\section*{Noise-limited interpolation at a pixel border}

I consider two neighbouring square pixels of pitch $p$, called L and R. The coordinate $\xi$ runs across their common border at $\xi=0$, with R on the positive side. An absorbed photon leaves a cloud of electrons centred at $\xi=x$, and the two pixels together collect $N$ of them. The cloud is an isotropic Gaussian in the pixel plane, with standard deviation $\sigma$ along each axis.

I count all charges in electrons. The pixels are linear and have equal gain. Each adds a noise of zero mean whose standard deviation is the equivalent noise charge $\mathrm{ENC}$, and the two noises are independent of each other and of the signal. My abbreviations are
\begin{equation}
u=\frac{x}{\sigma},\qquad r=\frac{\mathrm{ENC}}{N},\qquad
\varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}},\qquad
\Phi(u)=\int_{-\infty}^{u}\varphi(t)\,dt .
\end{equation}
In Problems 1 to 4 I treat the cloud as a continuous charge distribution of known width. Problem 5 restores the discrete electrons, and Problem 6 supplies the width.

\subsection*{Problem 1. Position from the charge ratio}

Find $x$ from the two signals $Q_R$ and $Q_L$ when the pixels are much wider than the cloud. Then find what a finite pitch changes at the border.

\paragraph{Solution.}
The Gaussian factorises into a function of $\xi$ and a function of the coordinate along the border. The extent of the pixels along the border therefore multiplies both charges by the same factor, which drops out of their ratio. For $p\to\infty$ the share of R is
\begin{equation}\label{eq:f}
f(x)=\int_0^\infty\varphi\!\left(\frac{\xi-x}{\sigma}\right)\frac{d\xi}{\sigma}
=\Phi(u)=\frac12\left[1+\operatorname{erf}\frac{x}{\sqrt2\,\sigma}\right].
\end{equation}
Its slope $f'(x)=\varphi(u)/\sigma$ is positive, so each share between 0 and 1 belongs to one position. I equate $f$ to the measured ratio $\eta$ and solve for the position, which defines my estimate $\hat x$:
\begin{equation}\label{eq:inv}
\eta=\frac{Q_R}{Q_R+Q_L},\qquad
\hat x=\sqrt2\,\sigma\operatorname{erfinv}(2\eta-1).
\end{equation}
Here $\operatorname{erfinv}$ is the inverse of the error function.

With a finite pitch, R covers $0<\xi<p$ and the pair covers $-p<\xi<p$. The share becomes
\begin{equation}\label{eq:fp}
f_p(x)=\frac{\operatorname{erf}\frac{p-x}{\sqrt2\sigma}+\operatorname{erf}\frac{x}{\sqrt2\sigma}}
{\operatorname{erf}\frac{p-x}{\sqrt2\sigma}+\operatorname{erf}\frac{p+x}{\sqrt2\sigma}} .
\end{equation}
At the border this is still $1/2$. The denominator is even in $x$ and has zero derivative there, so differentiating the numerator gives
\begin{equation}\label{eq:kappa}
\kappa=\frac{f_p'(0)}{f'(0)}=\frac{1-e^{-p^2/2\sigma^2}}{\operatorname{erf}\!\big(p/\sqrt2\,\sigma\big)} .
\end{equation}
I work with \eqref{eq:f} from here on and check $\kappa$ when I put in numbers.

\subsection*{Problem 2. The error caused by electronic noise}

Find the standard deviation of $\hat x$ to first order in $r$, and show that it is smallest at the border.

\paragraph{Solution.}
I write $Q_R=Nf+n_R$ and $Q_L=N(1-f)+n_L$, where $n_R$ and $n_L$ are the two noises. The noise $n_R$ enters both the numerator and the denominator of $\eta$, so I subtract $f$ before expanding:
\begin{equation}\label{eq:deta}
\eta-f=\frac{(1-f)\,n_R-f\,n_L}{N+n_R+n_L}\simeq\frac{(1-f)\,n_R-f\,n_L}{N}.
\end{equation}
The variances of independent terms add, which gives
\begin{equation}\label{eq:vareta}
\operatorname{Var}\eta=r^2\left[f^2+(1-f)^2\right].
\end{equation}
To the same order a change $\delta\eta$ moves the estimate by $\delta\eta/f'(x)$. Since $2f-1=\operatorname{erf}(u/\sqrt2)$, the bracket in \eqref{eq:vareta} equals $\frac12[1+\operatorname{erf}^2(u/\sqrt2)]$. With $1/f'=\sqrt{2\pi}\,\sigma e^{u^2/2}$, the electronic error is
\begin{equation}\label{eq:se}
s_e(x)=\sqrt\pi\,\sigma r\;e^{u^2/2}\sqrt{1+\operatorname{erf}^2\frac{u}{\sqrt2}} .
\end{equation}
Both factors that depend on $u$ equal one at $u=0$ and grow with $|u|$. The minimum is therefore at the border, where the ratio has the standard deviation $r/\sqrt2$ and the slope is $1/(\sqrt{2\pi}\,\sigma)$:
\begin{equation}\label{eq:border}
\boxed{\,s_e(0)=\sqrt\pi\,\sigma\,\frac{\mathrm{ENC}}{N}\,}
\end{equation}
At fixed $r$, a narrower cloud lowers this error in proportion to $\sigma$. The growth in \eqref{eq:se} depends on $x/\sigma$, so the strip in which the error stays within a given multiple of its minimum narrows in the same proportion.

\subsection*{Problem 3. A lower bound for other estimators}

Take the two noises to be Gaussian. Can another unbiased estimator have a smaller error at the border, perhaps by using a known value of $N$?

\paragraph{Solution.}
I use the Cram\'er--Rao bound: the variance of an unbiased estimator of one parameter is at least the corresponding diagonal element of the inverse Fisher matrix. For independent Gaussian readings of fixed variance, with means $m_R=Nf$ and $m_L=N(1-f)$, that matrix is $J_{ab}=\sum_i\partial_a m_i\,\partial_b m_i/\mathrm{ENC}^2$. For the parameters $(x,N)$ I obtain
\begin{equation}
J=\frac{1}{\mathrm{ENC}^2}
\begin{pmatrix}
2N^2f'^2 & Nf'(2f-1)\\
Nf'(2f-1) & f^2+(1-f)^2
\end{pmatrix}.
\end{equation}
The identity $2[f^2+(1-f)^2]-(2f-1)^2=1$ reduces its determinant to $N^2f'^2/\mathrm{ENC}^4$. The bounds for unknown and for known $N$ are then, in that order,
\begin{equation}\label{eq:crb}
(J^{-1})_{xx}=\frac{r^2\,[f^2+(1-f)^2]}{f'^2}=s_e^2(x),\qquad
\frac{1}{J_{xx}}=\frac{r^2}{2f'^2}.
\end{equation}
With $N$ unknown, the first-order error of the ratio thus equals the bound at every position. At the border the off-diagonal element of $J$ vanishes, and both bounds equal $\pi\sigma^2r^2$. No unbiased estimator built from these two readings has an error below \eqref{eq:border} there, even if $N$ is known.

\subsection*{Problem 4. Beyond the linear expansion}

Keep the noises Gaussian. Find the distribution of $\hat x$ without expanding the ratio, and derive the leading correction to \eqref{eq:border}.

\paragraph{Solution.}
Gaussian noise can push $\eta$ outside the interval from 0 to 1, where \eqref{eq:inv} is undefined. I assign $\hat x=-\infty$ to $\eta\le0$ and $\hat x=+\infty$ to $\eta\ge1$, and I describe the spread by quantiles.

For a trial position $a$, let $F=\Phi(a/\sigma)$. The event $\hat x\le a$ is the event $\eta\le F$. If the sum $Q_R+Q_L$ is positive, this is equivalent to
\begin{equation}
W=(1-F)\,Q_R-F\,Q_L\le0 .
\end{equation}
The variable $W$ is Gaussian, with mean $N(f-F)$ and variance $\mathrm{ENC}^2[F^2+(1-F)^2]$. Hence
\begin{equation}\label{eq:cdf}
P(\hat x\le a)\simeq\Phi\!\left(\frac{F-f}{r\sqrt{F^2+(1-F)^2}}\right).
\end{equation}
The absolute error of this expression is at most the probability that the sum is not positive, which is $\Phi(-1/\sqrt2\,r)$.

I define the ends of the one-standard-deviation interval by setting the argument in \eqref{eq:cdf} to $\pm1$. At the border $f=1/2$, and with $y=2F-1$ the condition reads $y^2=2r^2(1+y^2)$. A solution with $|y|<1$ exists for $r<1/2$, and the interval is $-a_1\le\hat x\le a_1$ with
\begin{equation}\label{eq:a1}
a_1=\sqrt2\,\sigma\operatorname{erfinv}\frac{\sqrt2\,r}{\sqrt{1-2r^2}} .
\end{equation}
Inserting $y=\sqrt2\,r(1+r^2+\dots)$ into the series $\operatorname{erfinv}y=\frac{\sqrt\pi}{2}(y+\frac{\pi}{12}y^3+\dots)$, I find
\begin{equation}\label{eq:series}
a_1=\sqrt\pi\,\sigma r\left[1+\left(1+\frac\pi6\right)r^2+O(r^4)\right].
\end{equation}
The leading term reproduces \eqref{eq:border}, and the relative correction is of second order in $r$.

\subsection*{Problem 5. Counting the electrons}

Let each of the $N$ electrons land independently, with the Gaussian as its probability density. Find the total error and the condition under which electronic noise dominates it.

\paragraph{Solution.}
For given $N$, the number $K$ of electrons in R is binomial, with mean $Nf$ and variance $Nf(1-f)$. An electron gained by R is lost by L, so the sum of the signals is unchanged. To first order, \eqref{eq:deta} acquires the term $(K-Nf)/N$, which is independent of the electronic noise and has the variance $f(1-f)/N$. Dividing its standard deviation by $f'$ gives the counting error
\begin{equation}\label{eq:sc}
s_c(x)=\sigma\sqrt{\frac{\pi}{2N}}\;e^{u^2/2}\sqrt{1-\operatorname{erf}^2\frac{u}{\sqrt2}} .
\end{equation}
The total error is $s=(s_e^2+s_c^2)^{1/2}$. At the border, for $r\ll1$ and $N\gg1$,
\begin{equation}\label{eq:total}
s(0)=\sqrt\pi\,\sigma\sqrt{\frac{\mathrm{ENC}^2}{N^2}+\frac{1}{2N}} .
\end{equation}
The two terms are equal at
\begin{equation}\label{eq:cross}
\mathrm{ENC}_\times=\sqrt{N/2}.
\end{equation}
Equation \eqref{eq:border} is thus the electronic part of the error, and the total approaches it for $\mathrm{ENC}_\times\ll\mathrm{ENC}\ll N$.

The mean of $K/N$ is $f$ for every $N$, so a fluctuation of $N$ from photon to photon does not shift the ratio. I take such fluctuations to be small compared with $N$ and use the mean of $N$ in the variances.

\subsection*{Problem 6. The width of the cloud}

A planar p-type sensor has thickness $d$, permittivity $\varepsilon$ and uniform acceptor density $N_A$. Photons enter at $z=0$, and the n-type pixels lie at $z=d$. The potential drop $V$ across the sensor exceeds the full-depletion value $V_d$. Find $\sigma$ for absorption at depth $z_0$, and find the effect of inverting the ratio with a wrong width.

\paragraph{Solution.}
My model has a field that depends on $z$ alone, a constant electron mobility $\mu_e$, no trapping and no repulsion within the cloud. All electrons of a cloud have the same drift time, and a pixel's signal is the number that arrive on it. With $q$ the elementary charge, Gauss's law makes the magnitude of the field rise towards the pixels with slope $qN_A/\varepsilon$. Its integral over the thickness must be $V$, so
\begin{equation}
\mathcal E(z)=\frac{V-V_d}{d}+\frac{2V_d\,z}{d^2},\qquad V_d=\frac{qN_Ad^2}{2\varepsilon}.
\end{equation}
The drift time is
\begin{equation}
t_d=\int_{z_0}^{d}\frac{dz}{\mu_e\mathcal E(z)}
=\frac{d^2}{2\mu_eV_d}\ln\frac{V+V_d}{V-V_d+2V_dz_0/d}.
\end{equation}
Under the diffusion equation a Gaussian of initial width $\sigma_0$ stays Gaussian, and its variance along each axis grows by $2Dt_d$. For non-degenerate electrons at temperature $T$ the Einstein relation is $D=\mu_ek_BT/q$. The mobility then cancels:
\begin{equation}\label{eq:sigma}
\sigma^2=\sigma_0^2+\frac{k_BT}{q}\,\frac{d^2}{V_d}\ln\frac{V+V_d}{V-V_d+2V_dz_0/d}.
\end{equation}

The width decreases with increasing $z_0$. If I use a calibration width $\sigma_{\rm cal}$ in \eqref{eq:inv} while the cloud has the width $\sigma$, a noiseless reading gives
\begin{equation}\label{eq:scale}
\hat x=\frac{\sigma_{\rm cal}}{\sigma}\,x .
\end{equation}
The resulting bias is proportional to $x$ and vanishes at the border. The scatter of $\hat x$ there is given by \eqref{eq:total} with $\sigma_{\rm cal}$ in place of $\sigma$.

\subsection*{Problem 7. Photons of 12 keV in pixels of 25 $\mu$m pitch}

A silicon sensor with charge-integrating pixels of pitch $p=25\,\mu\mathrm{m}$ is held at $T=300\,\mathrm{K}$. One photon of energy $E_\gamma=12\,\mathrm{keV}$ deposits all its energy at depth $z_0=100\,\mu\mathrm{m}$, on the middle line of a pixel row. No other photon reaches these pixels during the integration. Find the position error at the border between two pixels of the row.

For the relative permittivity of silicon I take the compiled value 11.7 (Ioffe Institute). The following are assumed parameters of a model sensor, so the results belong to that model:
\begin{itemize}
\item thickness $d=300\,\mu\mathrm{m}$ and acceptor density $N_A=10^{12}\,\mathrm{cm}^{-3}$;
\item potential drop $V=150\,\mathrm{V}$;
\item mean energy per electron--hole pair $w=3.6\,\mathrm{eV}$;
\item initial width $\sigma_0=0.5\,\mu\mathrm{m}$;
\item Gaussian noise with $\mathrm{ENC}=100$ electrons in each pixel.
\end{itemize}

\paragraph{Solution.}
The full-depletion voltage is $V_d=69.6\,\mathrm{V}$, which is below $V$. Equation \eqref{eq:sigma} therefore applies and gives $\sigma=4.31\,\mu\mathrm{m}$. The pitch is 5.80 times this width, and the slope factor \eqref{eq:kappa} differs from one by less than one part in a million.

The photon frees on average $E_\gamma/w=3333$ electrons. The row extends $p/2$ to either side of the cloud centre and keeps the fraction
\begin{equation}
g=\operatorname{erf}\frac{p}{2\sqrt2\,\sigma}=0.9962.
\end{equation}
The pair thus collects $N=gE_\gamma/w=3321$ electrons, and $r=0.0301$. From \eqref{eq:border},
\begin{equation}
s_e(0)=\sqrt\pi\,\sigma\,\frac{\mathrm{ENC}}{N}=0.230\,\mu\mathrm{m}.
\end{equation}
The half-width \eqref{eq:a1} exceeds this linear value by 0.14\,\%. The probability of a non-positive sum, which bounds the error of \eqref{eq:cdf}, is below $10^{-100}$.

Counting adds $s_c(0)=0.0938\,\mu\mathrm{m}$ in quadrature, so that
\begin{equation}
s(0)=0.249\,\mu\mathrm{m},
\end{equation}
or 0.99\,\% of the pitch. The crossover \eqref{eq:cross} lies at 40.7 electrons. The assumed noise is above it, and the electronic part makes up 86\,\% of the variance.

If I assume instead a noise of 30 electrons, below the crossover, the electronic error falls to $0.0691\,\mu\mathrm{m}$. The total is then $0.117\,\mu\mathrm{m}$, with counting as its larger part.

\subsection*{Problem 8. Moving away from the border}

For the same sensor with $\mathrm{ENC}=100$ electrons, find the strip in which both pixels hold a mean charge of at least $3\,\mathrm{ENC}$, and the errors across it. Then locate a photon with the made-up readings $Q_R=2150$ and $Q_L=1180$ electrons, and find how its position depends on the absorption depth.

\paragraph{Solution.}
The edge $u_b$ of the strip satisfies $N[1-\Phi(u_b)]=3\,\mathrm{ENC}$, so
\begin{equation}
u_b=\sqrt2\operatorname{erfinv}(1-6r)=1.34.
\end{equation}
The strip extends $5.77\,\mu\mathrm{m}$ to either side of the border. With one border per pitch, such strips cover 46\,\% of the middle line of the row. At the edge, using the finite-pitch share \eqref{eq:fp} as the input of \eqref{eq:inv} shifts the estimate by less than a nanometre. Equations \eqref{eq:se} and \eqref{eq:sc} give these first-order errors:

\begin{center}
\begin{tabular}{cccccc}
\hline
$u$ & $x$ ($\mu$m) & $N(1-f)$ & $s_e$ ($\mu$m) & $s_c$ ($\mu$m) & $s$ ($\mu$m)\\
\hline
0 & 0 & 1660 & 0.230 & 0.094 & 0.249\\
$1/2$ & 2.16 & 1025 & 0.279 & 0.098 & 0.296\\
1 & 4.31 & 527 & 0.460 & 0.113 & 0.473\\
1.34 & 5.77 & 300 & 0.729 & 0.132 & 0.741\\
\hline
\end{tabular}
\end{center}

At the edge the unexpanded electronic interval from \eqref{eq:cdf} is asymmetric. It reaches $0.64\,\mu\mathrm{m}$ towards the border and $0.86\,\mu\mathrm{m}$ away from it, and the linear value in the table lies between these two distances.

A rounded minimum at the border marks all three first-order errors, which I plot against $x$ for $\sigma=4.31\,\mu\mathrm{m}$, $N=3321$ and $\mathrm{ENC}=100$ electrons. From there to the edges of the strip at $x=\pm5.77\,\mu\mathrm{m}$, the electronic error $s_e$ grows by a factor of 3.2 and the counting error $s_c$ by a factor of only 1.4. The total $s$ therefore follows $s_e$ more closely the farther the photon lies from the border.

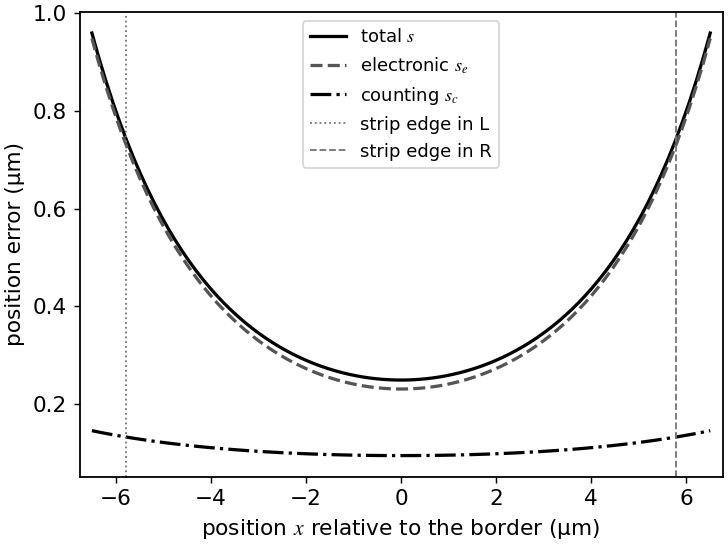

The readings give $\eta=0.646$. With the width for $z_0=100\,\mu\mathrm{m}$, equation \eqref{eq:inv} places the photon in R at
\begin{equation}
\hat x=(1.61\pm0.27)\,\mu\mathrm{m},
\end{equation}
where I evaluate the total error at $f=\eta$ and $N=Q_R+Q_L$.

For absorption at the entrance face, \eqref{eq:sigma} gives $\sigma=5.82\,\mu\mathrm{m}$, and for $z_0=200\,\mu\mathrm{m}$ it gives $\sigma=2.86\,\mu\mathrm{m}$. By \eqref{eq:scale} the same readings then correspond to $2.17\,\mu\mathrm{m}$ and $1.07\,\mu\mathrm{m}$. Both shifts exceed the statistical error, so the quoted error for this photon is conditional on knowing its depth. For a photon on the border the bias vanishes at every depth, and at $z_0=100\,\mu\mathrm{m}$ the model locates it to $0.249\,\mu\mathrm{m}$, with an electronic part of $0.230\,\mu\mathrm{m}$.